# Hanle magnetoresistance of a single spin Hall film

A current in a spin Hall film builds up spin at its two surfaces. The gradient of this spin drives an additional charge current. A magnetic field that rotates the spin weakens this contribution, so the resistivity rises. This guide derives the rise. At each **Predict** prompt, cover the lines below it and write down your answer first.

## 1. Premises and conventions

The film fills $-t/2<z<t/2$ and is homogeneous, isotropic and unbounded in $x$ and $y$. The state is steady.

1. Transport is diffusive and linear in the electric field. Spins along $+\hat n$ and $-\hat n$ carry equal conductivities $\sigma/2$, for any axis $\hat n$.
2. Spin relaxes isotropically in a time $\tau$ and diffuses with constant $D$. The spin diffusion length is $\lambda=\sqrt{D\tau}$.
3. The surfaces pass no spin current and add no spin relaxation.
4. The magnetic field $\mathbf B=B\hat b$ acts through spin precession. The transport relations and the parameters $\sigma$, $D$, $\tau$ and the spin Hall angle $\theta$ do not depend on $B$. Lorentz forces are thereby left out.
5. The final formula keeps terms up to $\theta^2$.

The electric field is $\mathbf E=E\hat x$ at first; Section 6 treats a film with open lateral edges. Steady fields have no curl, and nothing varies with $x$ or $y$, so $E$ does not depend on $z$.

Let $\phi_\pm$ be the electrochemical potentials, in volts, of the two spin species along $\hat n$. The spin potential along $\hat n$ is

$$u_n=\tfrac12(\phi_+-\phi_-).$$

The three components form a vector $\mathbf u(z)$. It measures the departure from equilibrium: the equilibrium polarisation in the magnetic field has equal electrochemical potentials and therefore $\mathbf u=0$. A prime means $d/dz$.

## 2. Charge current and spin current

Each species feels the driving field $\mathbf F_\pm=-\nabla\phi_\pm$. The spin Hall effect deflects the two species in opposite directions:

$$\mathbf j_\pm=\frac{\sigma}{2}\left[\mathbf F_\pm\mp\theta\,\hat n\times\mathbf F_\pm\right].$$

This relation fixes the sign convention of $\theta$. Spin current is measured in units of charge current, as $\mathbf j_+-\mathbf j_-$.

**Predict.** Take $\hat n=\hat y$. Which charge current along $x$ and which spin current along $z$ follow?

No charge flows along $z$, so the mean driving field has no $z$ component. The driving fields are

$$\mathbf F_\pm=E\hat x\mp u_y'\hat z .$$

With $\hat y\times\hat x=-\hat z$ and $\hat y\times\hat z=\hat x$, the two currents are

$$\mathbf j_\pm=\frac{\sigma}{2}\left[(E+\theta u_y')\hat x\pm(\theta E-u_y')\hat z\right].$$

Their sum is the charge current and their difference is the spin current:

$$j_x=\sigma(E+\theta u_y'),\qquad J_z^{y}=\sigma(\theta E-u_y').$$

The same $\theta$ appears twice. It turns the electric field into a spin current, and it turns a spin gradient into a charge current.

Now repeat the step for each axis and any electric field in the plane of the film. The linear relations are

$$\mathbf J_z=-\sigma\mathbf u'+\theta\sigma\,\hat z\times\mathbf E,\qquad
\mathbf j=\sigma\mathbf E+\theta\sigma\,\mathbf u'\times\hat z.$$

Here the vector $\mathbf J_z$ points along the spin polarisation, while the flow is along $z$. For $\mathbf E=E\hat x$ the source is polarised along $\hat z\times\hat x=\hat y$. This is the spin polarisation to which the magnetic field is perpendicular.

## 3. Precession in the film

The magnetic field lies in the $xz$ plane, so $\hat b\cdot\hat y=0$. With $g>0$, the Zeeman Hamiltonian of an electron is $H=(g\mu_B/\hbar)\,\mathbf B\cdot\mathbf S$. The Heisenberg equation and the spin commutators give

$$\frac{d\mathbf S}{dt_{\rm time}}=\omega\,\hat b\times\mathbf S,\qquad \omega=\frac{g\mu_B B}{\hbar}.$$

Let $\boldsymbol\rho_s$ be the excess of the spin density over its equilibrium value, in units of charge density. Its diffusion current $-D\boldsymbol\rho_s'$ must equal the term $-\sigma\mathbf u'$ in $\mathbf J_z$. Since $\boldsymbol\rho_s$ and $\mathbf u$ both vanish in equilibrium, $\boldsymbol\rho_s=(\sigma/D)\mathbf u$. The equilibrium polarisation is parallel to $\hat b$ and does not precess, so the precession term contains $\boldsymbol\rho_s$ alone.

**Predict.** Which three processes must balance in the steady state?

Outflow balances relaxation and precession:

$$\mathbf J_z'=-\frac{\boldsymbol\rho_s}{\tau}+\omega\,\hat b\times\boldsymbol\rho_s .$$

The source $\theta\sigma\hat z\times\mathbf E$ is uniform, so its derivative is zero. Insert $\mathbf J_z'=-\sigma\mathbf u''$ and divide by $-\sigma/D$:

$$D\mathbf u''=\frac{\mathbf u}{\tau}-\omega\,\hat b\times\mathbf u .$$

The third axis is $\hat p=\hat b\times\hat y$. Then $\hat b\times\hat p=-\hat y$, and the components obey

$$D u_y''=\frac{u_y}{\tau}+\omega u_p,\qquad
D u_p''=\frac{u_p}{\tau}-\omega u_y,\qquad
D u_b''=\frac{u_b}{\tau}.$$

**Predict.** Two real equations are coupled with opposite signs. Which combination turns them into one?

Take $w=u_y-iu_p$. Subtract $i$ times the second equation from the first:

$$D w''=\frac{w}{\tau}+\omega u_p+i\omega u_y=\left(\frac1\tau+i\omega\right)w .$$

Division by $D$ gives

$$w''=\frac{w}{L^2},\qquad \frac1{L^2}=\frac1{\lambda^2}+\frac{i g\mu_B B}{\hbar D}.$$

The root with positive real part is taken for $L$. The magnetic field has replaced the diffusion length $\lambda$ by the complex length $L$.

## 4. Boundary conditions and solution

No spin current crosses the surfaces. The three components of $\mathbf J_z=0$ at $z=\pm t/2$ are

$$u_y'=\theta E,\qquad u_p'=0,\qquad u_b'=0 .$$

The first two combine to $w'=\theta E$ at both surfaces.

**Predict.** Is $w$ even or odd in $z$?

The general solution is $w=a\sinh(z/L)+c\cosh(z/L)$, with the derivative

$$w'=\frac1L\left[a\cosh\frac zL+c\sinh\frac zL\right].$$

Equal slopes at the two surfaces require $c\sinh(t/2L)=0$. Zeros of $\sinh$ and of $\cosh$ lie on the imaginary axis, where the square of the argument is real and not positive. Here the square of the argument is $t^2/4L^2$, whose real part $t^2/4\lambda^2$ is positive. So neither function vanishes, and $c=0$. The solution is odd:

$$w(z)=\theta E L\,\frac{\sinh(z/L)}{\cosh(t/2L)} .$$

The component $u_b$ obeys the same kind of equation with real length $\lambda$ and zero slope at both surfaces. The same argument gives $u_b=0$.

## 5. From spin profile to resistivity

A measurement of the film's resistance contains the current averaged over the thickness, written $\langle\cdot\rangle$. The average needs $\langle u_y'\rangle$.

**Predict.** Is the full profile needed for this average?

The mean of a derivative is the difference of the end values divided by the thickness:

$$\langle w'\rangle=\frac{w(t/2)-w(-t/2)}{t}=\theta E\,G(B),\qquad
G(B)=\frac{2L}{t}\tanh\frac{t}{2L}.$$

Because $u_y=\mathrm{Re}\,w$ for real $E$, the mean charge current is

$$\langle j_x\rangle=\sigma E\left[1+\theta^2\,\mathrm{Re}\,G(B)\right].$$

The resistivity is $\rho(B)=E/\langle j_x\rangle$. At $B=0$ the length $L$ equals $\lambda$, and $G(0)$ is real. The relative rise is therefore

$$\frac{\rho(B)-\rho(0)}{\rho(0)}
=\frac{1+\theta^2G(0)}{1+\theta^2\mathrm{Re}\,G(B)}-1
=\frac{\theta^2\left[G(0)-\mathrm{Re}\,G(B)\right]}{1+\theta^2\mathrm{Re}\,G(B)} .$$

The numerator already contains $\theta^2$. To this order the denominator is 1, and the result is

$$\boxed{\frac{\Delta\rho}{\rho}=2\theta^2\left[\frac{\lambda}{t}\tanh\frac{t}{2\lambda}-\mathrm{Re}\left(\frac Lt\tanh\frac{t}{2L}\right)\right]}$$

The magnitude of $\theta$ enters, but its sign does not. Reversing $\mathbf B$ replaces $L$ by its complex conjugate and leaves the real part unchanged, so the rise is even in $B$.

**Predict.** What happens if the magnetic field is instead parallel to $\hat y$?

Then $\hat b\times u_y\hat y=0$. The spin potential keeps its zero-field profile, and this model gives no change of resistivity.

## 6. Open lateral edges

So far $E_y=0$. If the lateral edges are open, the condition is $\langle j_y\rangle=0$ instead. Does the boxed result survive?

From the vector relation for the charge current,

$$\langle j_y\rangle=\sigma E_y-\theta\sigma\langle u_x'\rangle .$$

**Field along the current.** For $\hat b=\hat x$, the third axis is $\hat p=\hat x\times\hat y=\hat z$. The profile has no $x$ component, so $\langle j_y\rangle=0$ already holds with $E_y=0$. The ratio before the expansion in $\theta$ then applies unchanged.

**Other directions in the $xz$ plane.** The spin potential is linear in its source, so $u_x'$ driven by $E$ is of order $\theta E$. Setting $\langle j_y\rangle=0$ requires $E_y$ of order $\theta^2E$.

**Predict.** In which order of $\theta$ does this transverse field act back on $j_x$?

It drives a spin potential of order $\theta E_y$, that is $\theta^3E$. One more factor $\theta$ converts its gradient into charge current. The change of $j_x/(\sigma E)$ is of order $\theta^4$, and the boxed result stands for each direction perpendicular to $\hat y$.

## 7. Why the resistivity rises

The sign can be proved for all thicknesses. Start from the product

$$\cosh X=\prod_{n=0}^{\infty}\left[1+\frac{4X^2}{(2n+1)^2\pi^2}\right].$$

Its logarithmic derivative, divided by $X$, is

$$\frac{\tanh X}{X}=\sum_{n=0}^{\infty}\frac{8}{(2n+1)^2\pi^2+4X^2}.$$

Put $X=t/2L$ and define the positive numbers $A_n=(2n+1)^2\pi^2+t^2/\lambda^2$. Then

$$G(B)=\sum_{n=0}^{\infty}\frac{8}{A_n+i\omega t^2/D},\qquad
\mathrm{Re}\,G(B)=\sum_{n=0}^{\infty}\frac{8A_n}{A_n^2+(\omega t^2/D)^2}.$$

**Predict.** How does each term change as $|B|$ grows?

Each term decreases. Hence $\mathrm{Re}\,G(B)<G(0)$ for $B\ne0$, and the resistivity rises steadily with $|B|$.

The physical chain follows the equations. At zero magnetic field the spin gradient adds the positive current $\theta\sigma\langle u_y'\rangle$ to $\sigma E$. Precession turns part of the $y$ polarisation into $p$ polarisation and reduces that current.

As $|B|\to\infty$, $L\to0$ while the phase of $1/L$ tends to $\pm\pi/4$. The hyperbolic tangent tends to 1, and $G(B)$ tends to 0. The boxed rise then approaches its ceiling

$$\left(\frac{\Delta\rho}{\rho}\right)_{\infty}=\frac{2\theta^2\lambda}{t}\tanh\frac{t}{2\lambda}.$$

## 8. The low-field law

**Predict.** The rise is even in $B$. With which power does it start?

Set $x=t/2\lambda$ and $f(X)=\tanh(\sqrt X)/\sqrt X$. Since $\lambda^2/L^2=1+i\omega\tau$,

$$G(B)=f\!\left(x^2+i x^2\omega\tau\right).$$

A Taylor expansion about $x^2$ has an imaginary first-order term. The second-order term is real and gives

$$G(0)-\mathrm{Re}\,G(B)=\tfrac12x^4(\omega\tau)^2f''(x^2)+O\big((\omega\tau)^4\big).$$

Differentiate with $d/dX=(1/2x)\,d/dx$. The first derivative is

$$f'(x^2)=\frac{x\,\mathrm{sech}^2x-\tanh x}{2x^3},$$

and the second is

$$f''(x^2)=\frac{3\tanh x-3x\,\mathrm{sech}^2x-2x^2\,\mathrm{sech}^2x\,\tanh x}{4x^5}.$$

Insert this into the difference and multiply by $\theta^2$:

$$\frac{\Delta\rho}{\rho}\simeq\frac{\theta^2(\omega\tau)^2}{8x}
\left[3\tanh x-3x\,\mathrm{sech}^2x-2x^2\,\mathrm{sech}^2x\,\tanh x\right],\qquad \omega\tau\ll1 .$$

The rise starts as $B^2$. At fixed $\theta$ and $t/\lambda$, it is proportional to the square of the angle $\omega\tau$ through which a spin precesses during one relaxation time.

## 9. Numerical illustration: a model β-W film

Consider a model film for a β-W layer in a field of 14 T along the current. The parameters are assumed, so the result belongs to the model and is not a measured property of β-W:

| Assumed parameter | Value |
|---|---|
| Magnitude of the spin Hall angle, $\lvert\theta\rvert$ | 0.2 |
| Spin diffusion length, $\lambda$ | 1.5 nm |
| Thickness, $t$ | 4 nm |
| Diffusion constant, $D$ | 1 cm²/s |
| Electron $g$ factor | 2 |

**Predict.** Before calculating, decide whether $\omega\tau$ is above or below 1.

The precession rate is $\omega=$ 2.46 × 10¹² s⁻¹, and the relaxation time is $\tau=\lambda^2/D=$ 2.25 × 10⁻¹⁴ s. Their product is $\omega\tau=$ 0.0554, which is below 1.

The complex length is $L=\lambda/\sqrt{1+i\omega\tau}$. Its real part is 1.498 nm and its imaginary part is −0.0415 nm.

The two terms in the bracket nearly cancel, so they need more figures:

$$\frac{\lambda}{t}\tanh\frac{t}{2\lambda}=0.3262731,\qquad
\mathrm{Re}\left(\frac Lt\tanh\frac{t}{2L}\right)=0.3261456.$$

Multiplying their difference by $2\theta^2$ gives

$$\frac{\Delta\rho}{\rho}=1.02 × 10⁻⁵.$$

The low-field law gives 1.02 × 10⁻⁵, which agrees within one percent. The ratio of Section 5, before the expansion in $\theta$, gives 9.94 × 10⁻⁶. The infinite-field ceiling of the same model is 0.0261, so the field of 14 T reaches a fraction 3.91 × 10⁻⁴ of it.

Where does the rise leave the low-field law and turn towards its ceiling? The boxed result is plotted against $\omega\tau$ together with both limits, for fixed $\lvert\theta\rvert=$ 0.2, $\lambda=$ 1.5 nm and $t=$ 4 nm. It follows the quadratic law at small $\omega\tau$, where the example lies, drops visibly below it around $\omega\tau=1$, and then approaches the ceiling slowly.

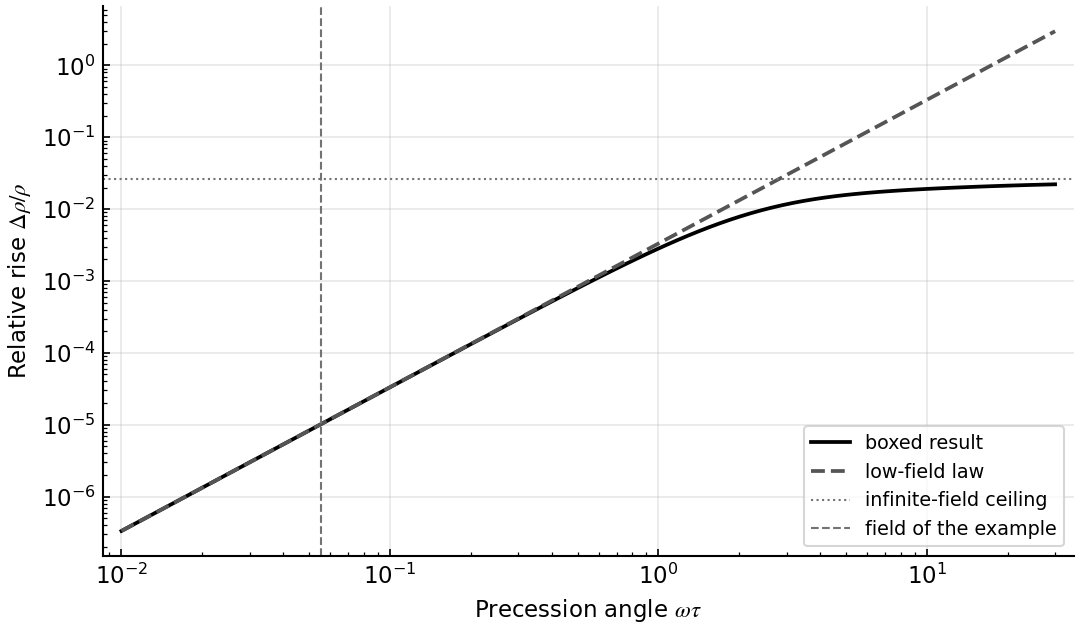

